\section{Metal penetration into a simultaneously growing and dissolving oxide}

\subsection{Premises and conventions}

A flat oxide film of thickness $L$ separates silicon from a cleaning solution. The depth $x$ is measured from the outer surface of the film: $x=0$ is the boundary between solution and oxide, and $x=L$ is the boundary between oxide and silicon. All quantities depend on depth and time alone. Fluxes are counted per unit area and are positive when directed toward the silicon. The derivation rests on five premises.

\begin{enumerate}
\item The oxide has a uniform and constant number density $N_{\mathrm{ox}}$ of SiO$_2$ units. New oxide forms at the inner boundary, and oxide dissolves at the outer boundary. No oxide is created or destroyed between them. The oxidant passes through the oxide network without displacing it.
\item The outer surface dissolves at the constant speed $v>0$, defined as the thickness of oxide removed per unit time. The growth speed $g$, defined as the thickness of oxide formed per unit time, equals $v$.
\item The metal is a single dilute mobile species with number concentration $c(x,t)$ per volume of oxide. Relative to the oxide network it moves by Fickian diffusion with a constant diffusivity $D>0$. It is neither trapped nor transformed inside the film, and no electric field drives it.
\item The solution holds the concentration just inside the outer surface at the fixed value $c_s>0$.
\item The silicon contains no metal and accepts none. No separate layer of metal accumulates at the inner boundary.
\end{enumerate}

The dose $M$ is the number of metal atoms per unit area contained in $0<x<L$. Metal adsorbed on the outside of the film is not part of it.

\subsection{Motion of the oxide network}

The thickness obeys
\begin{equation}
\frac{dL}{dt}=g-v=0 ,
\label{thickness}
\end{equation}
so both boundaries are at rest in the coordinate $x$. The oxide between them is not at rest. Let $u(x)$ be the velocity of the network in this coordinate. Conservation of SiO$_2$ units at constant density requires
\begin{equation}
\frac{\partial}{\partial x}\left(N_{\mathrm{ox}}u\right)=0 ,
\end{equation}
and therefore $u$ has the same value at every depth. At the outer surface the network arrives at the rate at which it is dissolved, $N_{\mathrm{ox}}v$ per unit area and time. The arrival is directed toward decreasing $x$, which gives
\begin{equation}
u=-v \qquad (0<x<L).
\label{network}
\end{equation}
A given piece of oxide is thus born at $x=L$, travels outward through the film, and dissolves at $x=0$ after the time $L/v$.

The volume change on oxidation does not alter this result. Let silicon, with atomic density $N_{\mathrm{Si}}$, approach the inner boundary at speed $w$, and let each consumed silicon atom become one SiO$_2$ unit. Then
\begin{equation}
N_{\mathrm{Si}}\,w=N_{\mathrm{ox}}\,v .
\end{equation}
The density ratio fixes the speed $w$ at which silicon is consumed. The network velocity \eqref{network} contains the dissolution speed of the oxide, $v$, and not $w$.

\subsection{Flux and conservation of metal}

In the coordinate $x$ the metal flux is the sum of diffusion relative to the network and transport with the network:
\begin{equation}
J=-D\frac{\partial c}{\partial x}+uc
 =-D\frac{\partial c}{\partial x}-vc .
\label{flux}
\end{equation}
The second term is negative because the network carries its metal toward the solution. For a fixed slab $x_1<x<x_2$ inside the film, conservation of metal reads
\begin{equation}
\frac{d}{dt}\int_{x_1}^{x_2}c\,dx=J(x_1,t)-J(x_2,t)
=-\int_{x_1}^{x_2}\frac{\partial J}{\partial x}\,dx .
\end{equation}
Since the slab is arbitrary, the integrands are equal at each depth. With Eq.~\eqref{flux} this gives
\begin{equation}
\frac{\partial c}{\partial t}
=D\frac{\partial^2c}{\partial x^2}+v\frac{\partial c}{\partial x}.
\label{transport}
\end{equation}

The outer boundary condition is premise 4, $c(0,t)=c_s$. For the inner condition, consider a thin slab that encloses $x=L$. As its thickness tends to zero, its metal content tends to zero, because no interface layer accumulates. The flux entering from the oxide must then equal the flux leaving into the silicon. The latter vanishes, since the silicon neither contains nor accepts metal. Hence $J(L,t)=0$, or
\begin{equation}
D\left.\frac{\partial c}{\partial x}\right|_{x=L}+v\,c(L,t)=0 .
\label{inner}
\end{equation}

An impermeable boundary therefore does not imply a vanishing concentration gradient here. Seen from the network, the inner boundary recedes at speed $v$ and leaves new oxide behind it. This new volume acquires the concentration $c(L,t)$, which takes $v\,c(L,t)$ metal atoms per unit area and time. The silicon supplies none of them, so diffusion through the oxide must supply them all. Equation~\eqref{inner} expresses this balance.

\subsection{Steady concentration profile}

In the steady state $\partial c/\partial t=0$, so $\partial J/\partial x=0$ and $J$ is uniform. Its value at $x=L$ is zero, so it is zero at every depth:
\begin{equation}
D\frac{dc}{dx}+vc=0 .
\label{zero}
\end{equation}
Multiplication by $e^{vx/D}/D$ turns the left side into a total derivative,
\begin{equation}
\frac{d}{dx}\left[c(x)\,e^{vx/D}\right]=0 .
\end{equation}
The bracket is constant and equals $c_s$ at $x=0$. The steady profile is
\begin{equation}
c(x)=c_s\,e^{-vx/D}=c_s\,e^{-x/\ell},
\qquad \ell=\frac{D}{v}.
\label{profile}
\end{equation}
Every steady solution satisfies Eq.~\eqref{zero} and the outer condition, so the profile is unique. The film thickness does not enter it: $L$ determines where the exponential is cut off.

The same profile can be checked in a coordinate fixed to the network. Let $y=x+vt$. A point of the network has constant $y$, and the outer surface lies at $y=vt$. The profile becomes
\begin{equation}
C(y,t)=c_s\exp\left[-\frac{v(y-vt)}{D}\right],
\end{equation}
for which
\begin{equation}
\frac{\partial C}{\partial t}=\frac{v^2}{D}C
=D\frac{\partial^2C}{\partial y^2}.
\end{equation}
This is the diffusion equation without a transport term, as required in the frame of the network. The concentration at a fixed point of the network rises with time because the outer surface approaches it.

\subsection{Included dose}

Integration of Eq.~\eqref{profile} over the film gives
\begin{equation}
M=\int_0^L c_s e^{-vx/D}\,dx
=\frac{c_sD}{v}\left(1-e^{-vL/D}\right).
\label{dose}
\end{equation}
With the dimensionless number
\begin{equation}
P=\frac{vL}{D}=\frac{L}{\ell},
\end{equation}
the dose takes the form
\begin{equation}
M=c_sL\,\frac{1-e^{-P}}{P}.
\label{scaled}
\end{equation}
For $P\to0$ the fraction tends to 1 and $M\to c_sL$, the dose of a uniformly filled film. For $P\to\infty$ at fixed $\ell$, $M\to c_s\ell$, and the dose no longer depends on the thickness. For every $P>0$ the inequalities $1-e^{-P}<P$ and $1-e^{-P}<1$ show that $M$ lies below both values.

The response of the dose to its parameters follows by differentiation. Define
\begin{equation}
S=\frac{P}{e^P-1}.
\end{equation}
When one parameter is varied and the others are held fixed,
\begin{equation}
\frac{\partial\ln M}{\partial\ln L}=S,\qquad
\frac{\partial\ln M}{\partial\ln D}=1-S,\qquad
\frac{\partial\ln M}{\partial\ln v}=S-1 .
\label{response}
\end{equation}
Because $e^P-1>P$ for $P>0$, $S$ lies between 0 and 1. A thicker film or a larger diffusivity raises the dose, and faster dissolution, matched by faster growth, lowers it. The dose is proportional to $c_s$.

The mean depth of the included metal is
\begin{equation}
\langle x\rangle=\frac{1}{M}\int_0^L x\,c(x)\,dx
=\ell-\frac{L}{e^P-1}.
\label{mean}
\end{equation}
The integral in the numerator follows by parts and equals $c_s\ell^2(1-e^{-P})-c_s\ell L e^{-P}$. Division by Eq.~\eqref{dose} gives the stated result.

\subsection{Exchange at the outer surface}

Zero net flux does not mean that the metal is immobile. At $x=0$ dissolution releases metal at the rate $vc_s$ per unit area. Diffusion carries metal inward at the rate
\begin{equation}
-D\left.\frac{dc}{dx}\right|_{x=0}=vc_s .
\end{equation}
The two rates cancel. Dividing the dose by either one defines a turnover time,
\begin{equation}
t_{\mathrm{ex}}=\frac{M}{vc_s}
=\frac{D}{v^2}\left(1-e^{-P}\right).
\label{turnover}
\end{equation}
It is the time in which dissolution releases an amount of metal equal to the dose.

\subsection{Approach to the steady state}

Let the film have its steady thickness and let $c_s$ be held constant from $t=0$. Write the deviation from the steady profile as
\begin{equation}
c(x,t)-c_se^{-vx/D}=e^{-vx/(2D)}\varphi(x,t).
\end{equation}
Substitution into Eq.~\eqref{transport} cancels the first derivatives of $\varphi$ and leaves
\begin{equation}
\frac{\partial\varphi}{\partial t}
=D\frac{\partial^2\varphi}{\partial x^2}-\frac{v^2}{4D}\varphi .
\label{phi}
\end{equation}
The boundary conditions become
\begin{equation}
\varphi(0,t)=0,\qquad
D\left.\frac{\partial\varphi}{\partial x}\right|_{x=L}
+\frac{v}{2}\varphi(L,t)=0 .
\label{phibc}
\end{equation}
Multiply Eq.~\eqref{phi} by $\varphi$, integrate over the film, and integrate the diffusion term by parts. With $E=\frac12\int_0^L\varphi^2dx$ the result is
\begin{equation}
\frac{dE}{dt}=-D\int_0^L\left(\frac{\partial\varphi}{\partial x}\right)^2dx
-\frac{v}{2}\varphi(L,t)^2-\frac{v^2}{2D}E .
\end{equation}
The first two terms on the right are not positive. Consequently
\begin{equation}
E(t)\le E(0)\,e^{-v^2t/(2D)},
\end{equation}
and every initial deviation with finite $E(0)$ decays. The Cauchy--Schwarz inequality bounds the deviation of the dose by $[2E\int_0^Le^{-vx/D}dx]^{1/2}$, so the dose also tends to Eq.~\eqref{dose}.

The slowest rate follows from the modes $\varphi=\sin(qx/L)\,e^{-\lambda t}$. They satisfy the outer condition, and Eq.~\eqref{phi} gives
\begin{equation}
\lambda=\frac{Dq^2}{L^2}+\frac{v^2}{4D}.
\label{rate}
\end{equation}
The inner condition requires
\begin{equation}
q\cos q+\frac{P}{2}\sin q=0,
\qquad\text{or}\qquad \tan q=-\frac{2q}{P}.
\label{roots}
\end{equation}
For $0<q<\pi/2$ the tangent is positive while the right side is negative, so no root lies there. Between $\pi/2$ and $\pi$ the tangent rises from $-\infty$ to 0 while the right side falls and stays finite and negative. Exactly one root $q_1$ lies in this interval, and it is the smallest positive root. The spatial problem is a regular Sturm--Liouville problem, whose modes form a complete set. Its eigenvalues $q^2/L^2$ are positive, because multiplication of the mode equation by $\varphi$ and integration give
\begin{equation}
\frac{Dq^2}{L^2}\int_0^L\varphi^2dx
=D\int_0^L\left(\frac{d\varphi}{dx}\right)^2dx+\frac v2\varphi(L)^2>0 .
\end{equation}
The longest relaxation time is therefore $\tau_1=1/\lambda_1$, with $q=q_1$ in Eq.~\eqref{rate}.

\subsection{Role of the impermeable boundary}

The effect of premise 5 becomes explicit when it is replaced by a net uptake $J(L)=k\,c(L)$ with a transfer speed $k\ge0$. The steady flux is again uniform, but now $Dc'+vc=-J$. The solution with $c(0)=c_s$ is
\begin{equation}
c(x)=c_se^{-x/\ell}-\frac{J}{v}\left(1-e^{-x/\ell}\right).
\label{leak}
\end{equation}
Setting $x=L$ and using $J=kc(L)$ yields
\begin{equation}
J=\frac{k\,v\,c_s\,e^{-P}}{v+k\left(1-e^{-P}\right)} .
\label{leakflux}
\end{equation}
Integration of Eq.~\eqref{leak} gives the dose remaining in the oxide,
\begin{equation}
M_k=M-\frac{J}{v}\left[L-\ell\left(1-e^{-P}\right)\right].
\end{equation}
The bracket is positive because $1-e^{-P}<P$. Uptake by the silicon thus lowers the dose in the oxide, and $k=0$ restores Eqs.~\eqref{profile} and \eqref{dose}.

\subsection{Numerical illustration: iron in a chemical oxide}

Consider a model chemical oxide on silicon in a dilute ammonia--peroxide solution, with iron as the single mobile metal species. The film is assumed to have the steady thickness $L=$ 1 nm and the dissolution speed $v=$ 0.002 nm/s. The assumed iron diffusivity is $D=$ 10⁻¹⁷ cm$^2$/s, and the assumed concentration just inside the outer surface is $c_s=$ 10¹⁹ cm$^{-3}$. The silicon is impermeable to iron, as in premise 5.

The decay length is $\ell=D/v=$ 0.500 nm, which is shorter than the film thickness, and $P=$ 2. At the inner boundary the iron concentration has fallen to the fraction $e^{-P}=$ 0.135 of its outer value. Equation~\eqref{dose} gives the included dose

\begin{center}
$M=$ 4.32 × 10¹¹ cm$^{-2}$.
\end{center}

A film filled uniformly at $c_s$ would contain 1.00 × 10¹² cm$^{-2}$, so the moving oxide holds the fraction 0.432 of that amount. The mean depth from Eq.~\eqref{mean} is 0.343 nm. Equation~\eqref{response} gives $\partial\ln M/\partial\ln D=$ 0.687: a small relative change in the diffusivity changes the dose by this multiple of that relative change.

Integration of the steady profile over the film, Eq.~\eqref{dose}, gives the dose plotted here against the thickness $L$, with $v=$ 0.002 nm/s, $D=$ 10⁻¹⁷ cm$^2$/s and $c_s=$ 10¹⁹ cm$^{-3}$ held fixed. The dose follows $c_sL$ in thin films and levels off at $c_s\ell$ in thick ones. The two limits cross at $L=\ell=$ 0.500 nm, and the dose stays below both.

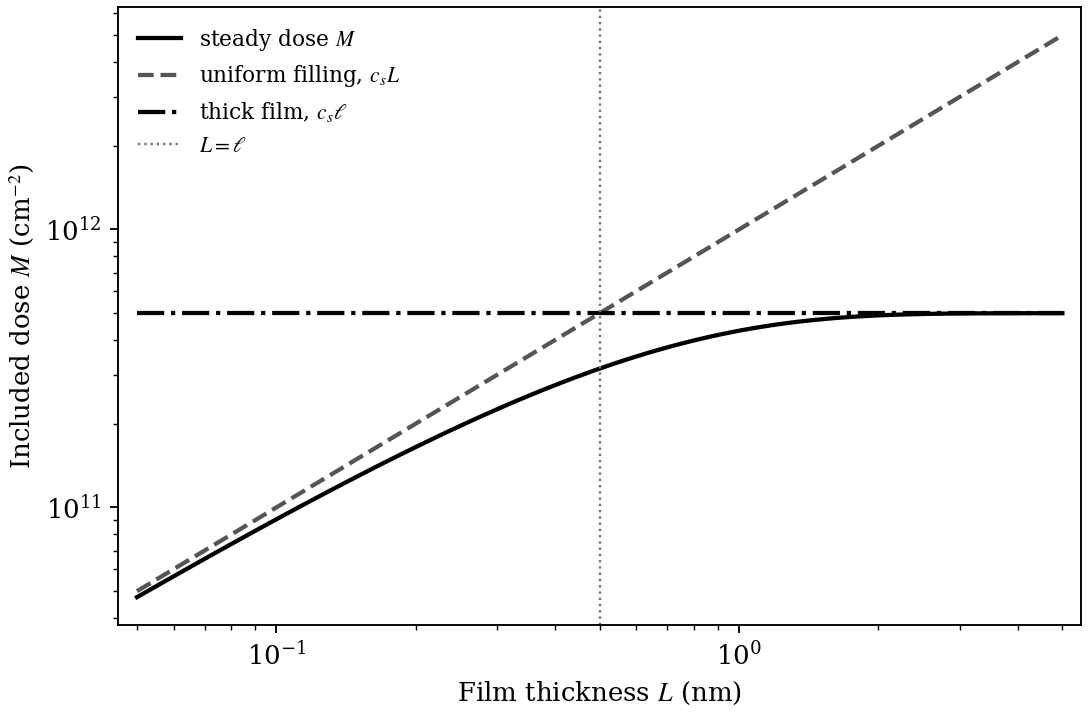

The turnover time from Eq.~\eqref{turnover} is 216 s. The smallest root of Eq.~\eqref{roots} is $q_1=$ 2.03, which gives the longest relaxation time $\tau_1=$ 195 s. These values belong to the model with its assumed parameters. Within it, the steady iron dose of the chemical oxide is 4.32 × 10¹¹ atoms per cm$^2$.